# Screening of charging deflection by a grounded plate

A resist surface whose potential varies laterally deflects the electrons that approach it. A grounded plate above the surface confines the deflecting field to the gap between them. For a surface potential with Fourier amplitudes $V_{\mathbf k}$, a plate at height $H$ and an accelerating voltage $U$, the landing shift has the amplitudes

$$
\mathbf d_{\mathbf k}=\frac{i\mathbf k\,V_{\mathbf k}}{2U}\,B(k),\qquad
B(k)=\frac{1}{k^2}-\frac{H}{k\sinh kH}.
$$

For $kH\to0$ the bracket $B$ tends to $H^2/6$, and the shift becomes proportional to the local gradient of the surface potential. The derivation follows from the premises below.

## Premises and conventions

**Geometry.** The resist surface is the plane $z=0$ and the plate is the plane $z=H$. Lateral position is $\mathbf r=(x,y)$, and $\nabla$ denotes the lateral gradient. The plate is an equipotential at zero potential that lets the beam through. The field of its aperture is left out.

**Potential.** The surface carries a static potential $V(\mathbf r)$, measured against the plate. It is a finite sum of modes,

$$
V(\mathbf r)=\sum_{\mathbf k}V_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r},\qquad V_{-\mathbf k}=V_{\mathbf k}^*,\qquad k=|\mathbf k| .
$$

The gap holds no space charge, and the electron is a test charge, so its own image field is left out.

**Beam.** An electron has charge $-e$ and mass $m$. It crosses the plate vertically downward with speed $v$, where $mv^2/2=eU$ and $U>0$. Its motion is Newtonian, and there is no magnetic field.

**Order.** The shift $\mathbf d$ is the lateral landing position minus the lateral position at the plate. It is calculated to first order in $V/U$.

## Step 1: the potential in the gap

Without space charge, the potential $\phi(\mathbf r,z)$ obeys Laplace's equation. Write

$$
\phi(\mathbf r,z)=\sum_{\mathbf k}V_{\mathbf k}\,f_k(z)\,e^{i\mathbf k\cdot\mathbf r}.
$$

The lateral part of the Laplacian multiplies each mode by $-k^2$. Hence

$$
f_k''(z)=k^2f_k(z),\qquad f_k(0)=1,\qquad f_k(H)=0 .
$$

For $k>0$ the general solution is a combination of $\sinh k(H-z)$ and $\cosh k(H-z)$. The condition at the plate removes the cosh term, and the condition at the surface fixes the factor of the other:

$$
f_k(z)=\frac{\sinh k(H-z)}{\sinh kH}.
$$

The mode $k=0$ has the profile $1-z/H$. It has no lateral gradient and gives no first-order shift, so $k>0$ is taken from here on.

## Step 2: from force to landing shift

The force on the electron is $-e$ times the electric field, which is $+e$ times the gradient of $\phi$. The lateral equation of motion is therefore

$$
m\,\ddot{\mathbf r}=e\,\nabla\phi(\mathbf r,z).
$$

To extract the first order, replace $V$ by $\lambda V$ and expand the path in $\lambda$. At $\lambda=0$ the path is vertical:

$$
\mathbf r=\mathbf r_0,\qquad z=H-vt,\qquad T=\frac{H}{v},
$$

with $T$ the time of flight. Since $\phi$ is itself proportional to $\lambda$, its gradient may be evaluated on this vertical path at first order. The change in landing time is also of order $\lambda$. It multiplies a lateral velocity of order $\lambda$, so it affects the landing position at order $\lambda^2$. The same holds for the change in vertical speed.

Setting $\lambda=1$ in the first-order term and integrating twice from rest in the lateral direction gives

$$
\mathbf d=\frac{e}{m}\int_0^T dt\int_0^t dt'\,\nabla\phi(\mathbf r_0,H-vt').
$$

For a given $t'$, the outer variable $t$ runs from $t'$ to $T$. Exchanging the order of integration thus produces the weight $T-t'$:

$$
\mathbf d=\frac{e}{m}\int_0^T (T-t')\,\nabla\phi(\mathbf r_0,H-vt')\,dt'.
$$

Now use the height $z=H-vt'$ as the variable. Then $T-t'=z/v$ and $dt'=-dz/v$, and the limits run from $H$ to $0$. Reversing them removes the minus sign:

$$
\mathbf d=\frac{e}{mv^2}\int_0^H z\,\nabla\phi(\mathbf r_0,z)\,dz
=\frac{1}{2U}\int_0^H z\,\nabla\phi(\mathbf r_0,z)\,dz ,
$$

because $mv^2=2eU$. The factor $z$ is a lever arm: a lateral kick displaces the landing point in proportion to the height that remains.

## Step 3: the bracket

The gradient of a mode brings down the factor $i\mathbf k$. Therefore

$$
\mathbf d_{\mathbf k}=\frac{i\mathbf kV_{\mathbf k}}{2U}\,B(k),\qquad
B(k)=\int_0^H z\,\frac{\sinh k(H-z)}{\sinh kH}\,dz .
$$

An antiderivative of $z\sinh k(H-z)$ is

$$
A(z)=-\frac{z}{k}\cosh k(H-z)-\frac{1}{k^2}\sinh k(H-z).
$$

Differentiating the first term gives $-\cosh k(H-z)/k+z\sinh k(H-z)$. Differentiating the second gives $+\cosh k(H-z)/k$, which cancels the unwanted part. At the limits,

$$
A(H)-A(0)=-\frac{H}{k}+\frac{\sinh kH}{k^2}.
$$

Division by $\sinh kH$ yields

$$
\boxed{\;\mathbf d_{\mathbf k}=\frac{i\mathbf kV_{\mathbf k}}{2U}\left[\frac{1}{k^2}-\frac{H}{k\sinh kH}\right]\;}
$$

## Step 4: what the plate removes

Let $H\to\infty$ at fixed $k$. Then $H/\sinh kH\to0$ and $B\to1/k^2$, which is the shift without a plate. The ratio of the shifts with and without the plate is

$$
S(q)=k^2B(k)=1-\frac{q}{\sinh q},\qquad q=kH .
$$

Since $\sinh q>q>0$, this ratio lies between 0 and 1. The plate reduces the shift of every mode with $k>0$ and keeps its sign.

For $V_{\mathbf k}$ of fixed size, the shift without a plate has magnitude $|V_{\mathbf k}|/(2Uk)$, which grows without bound as $k\to0$. The next step shows that the plate turns this growth into a decrease proportional to $k$.

## Step 5: long waves and locality

The series $\sinh q=q+q^3/6+\dots$ gives $q/\sinh q=1-q^2/6+\dots$, and so

$$
B(k)=\frac{H^2}{q^2}\left(1-\frac{q}{\sinh q}\right)\longrightarrow\frac{H^2}{6}
\qquad(q\to0).
$$

With a bracket that no longer depends on $k$, the factor $i\mathbf kV_{\mathbf k}$ sums to the gradient:

$$
\mathbf d(\mathbf r)\simeq\frac{H^2}{12U}\,\nabla V(\mathbf r).
$$

The remainder can be bounded by writing the response in real space.

**Sine series.** Let $\kappa_n=n\pi/H$ with $n=1,2,\dots$. Multiply $f_k''=k^2f_k$ by $\sin\kappa_nz$ and integrate by parts twice. With $I_n=\int_0^Hf_k\sin\kappa_nz\,dz$, the boundary values of $f_k$ give

$$
k^2I_n=\kappa_n-\kappa_n^2I_n,\qquad I_n=\frac{\kappa_n}{k^2+\kappa_n^2}.
$$

The weight $z$ has the integral $\int_0^Hz\sin\kappa_nz\,dz=(-1)^{n+1}H/\kappa_n$. The sines form a complete orthogonal set on the gap, each with squared norm $H/2$. Parseval's theorem then gives

$$
B(k)=\frac{2}{H}\sum_{n=1}^{\infty}I_n\,\frac{(-1)^{n+1}H}{\kappa_n}
=\sum_{n=1}^{\infty}\frac{2(-1)^{n+1}}{k^2+\kappa_n^2}.
$$

**Kernel.** Each term is a Fourier integral, since

$$
\int_{-\infty}^{\infty}\frac{e^{-\kappa_n|s|}}{\kappa_n}\,e^{-iks}\,ds=\frac{2}{k^2+\kappa_n^2}.
$$

The integrals of the absolute values are $2/\kappa_n^2$ and have a finite sum, so sum and integral may be exchanged. Hence $B(k)=\int G(s)e^{-iks}\,ds$ with

$$
G(s)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{\kappa_n}e^{-\kappa_n|s|}
=\frac{H}{\pi}\ln\!\left(1+e^{-\pi|s|/H}\right),
$$

by the logarithmic series. For a potential that varies along $x$ alone, the shift is

$$
d_x(x)=\frac{1}{2U}\int_{-\infty}^{\infty}G(s)\,V'(x-s)\,ds .
$$

Because $\ln(1+y)\le y$ for $y\ge0$, the kernel obeys $G(s)\le(H/\pi)e^{-\pi|s|/H}$. The landing shift thus averages the potential gradient with a positive weight that is bounded by an exponential of decay length $H/\pi$.

**Remainder.** The second moment of the kernel follows term by term from $\int s^2e^{-\kappa_n|s|}ds=4/\kappa_n^3$:

$$
\int_{-\infty}^{\infty}s^2G(s)\,ds
=\frac{4H^4}{\pi^4}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^4}
=\frac{7H^4}{180},
$$

where the alternating sum equals $7\pi^4/720$. Since $G$ is positive and even, and $0\le1-\cos ks\le k^2s^2/2$,

$$
0\le\frac{H^2}{6}-B(k)=\int_{-\infty}^{\infty}G(s)\,(1-\cos ks)\,ds\le\frac{7k^2H^4}{360}.
$$

The bracket depends on the magnitude of $\mathbf k$, so this bound also holds for modes in two lateral dimensions. Relative to the local formula, the error of a mode is at most $7(kH)^2/60$. The local formula never underestimates the magnitude of a mode's shift.

## Step 6: the period with the largest shift

At a fixed potential amplitude, the size of the shift is governed by

$$
kB(k)=H\,g(q),\qquad g(q)=\frac1q-\frac1{\sinh q}.
$$

This function is positive and vanishes for $q\to0$ and for $q\to\infty$, so it has a maximum in between. Its derivative is

$$
g'(q)=\frac{q^2\cosh q-\sinh^2q}{q^2\sinh^2q}.
$$

The power series of the numerator, with its sign reversed, is

$$
\sinh^2q-q^2\cosh q=\sum_{n=1}^{\infty}\frac{2^{2n-1}-2n(2n-1)}{(2n)!}\,q^{2n}.
$$

The coefficient vanishes for $n=1$ and is negative for $n=2$. For $n=3$ it is positive. From there on, $2^{2n-1}$ gains a factor 4 at each step, while $2n(2n-1)$ gains a factor below 2, so all later coefficients are positive. After division by $q^4$ the series is a negative constant plus a function that rises from zero without bound. It therefore has one positive zero $q_*$, and $g$ rises below it and falls above it. Solving $\sinh^2q_*=q_*^2\cosh q_*$ gives $q_*=$ 2.68. The period with the largest shift is $L_*=2\pi H/q_*$, which is 2.35 times the plate height.

## Numerical illustration

Take a charging pattern that repeats along $x$ with a period $L=$ 5 mm, a plate at $H=$ 2 mm and an accelerating voltage $U=$ 1000 V. The surface potential is modelled as

$$
V(x)=V_0\cos kx,\qquad k=\frac{2\pi}{L},
$$

with an assumed amplitude $V_0=$ 1 V. The expansion parameter is $V_0/U=$ 0.00100.

The cosine consists of the two modes $\pm k$, each with amplitude $V_0/2$. Adding their shifts gives

$$
d_x(x)=-D\sin kx,\qquad D=\frac{kV_0}{2U}\,B(k).
$$

At $x=L/4$ the shift is negative, so the electron lands closer to the crest of positive potential at $x=0$, as the attraction of a negative charge requires.

The numbers follow in order:

- The wavenumber is $k=$ 1.26 mm⁻¹, and $kH=$ 2.51.
- The bracket is $B=$ 0.374 mm², compared with a long-wave value $H^2/6=$ 0.667 mm².
- The ratio of the shifts with and without the plate is $S=$ 0.590.

| Formula | Amplitude of the landing shift (nm) |
|---|---|
| With the plate, $kV_0B/(2U)$ | 235 |
| Without a plate, $V_0/(2Uk)$ | 398 |
| Local formula, $kV_0H^2/(12U)$ | 419 |

The local formula gives 1.78 times the shift of the full bracket, so this pattern calls for the full bracket. For this plate height the period with the largest shift is $L_*=$ 4.70 mm. The amplitude at the chosen period is 99.8 % of the amplitude at $L_*$ for the same $V_0$. In this model, the landing shift at the chosen period is 235 nm per 1 V of potential amplitude.

The amplitude of the landing shift is plotted against the period $L$ for the full bracket, for no plate and for the local formula, with $H=$ 2 mm, $U=$ 1000 V and $V_0=$ 1 V held fixed. The full result follows the curve without a plate at short periods and the local formula at long periods. Between these limits it stays below both and has its maximum at $L_*$.

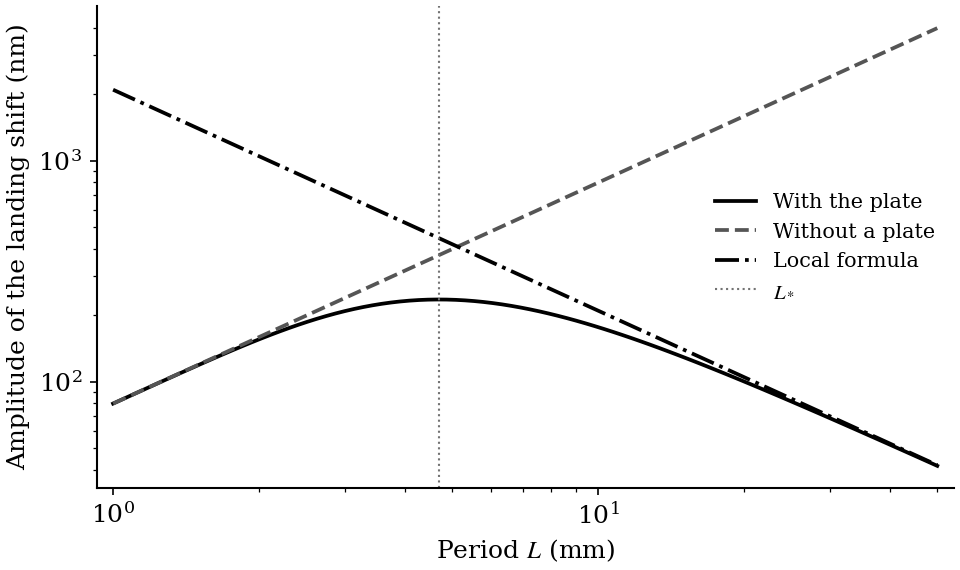

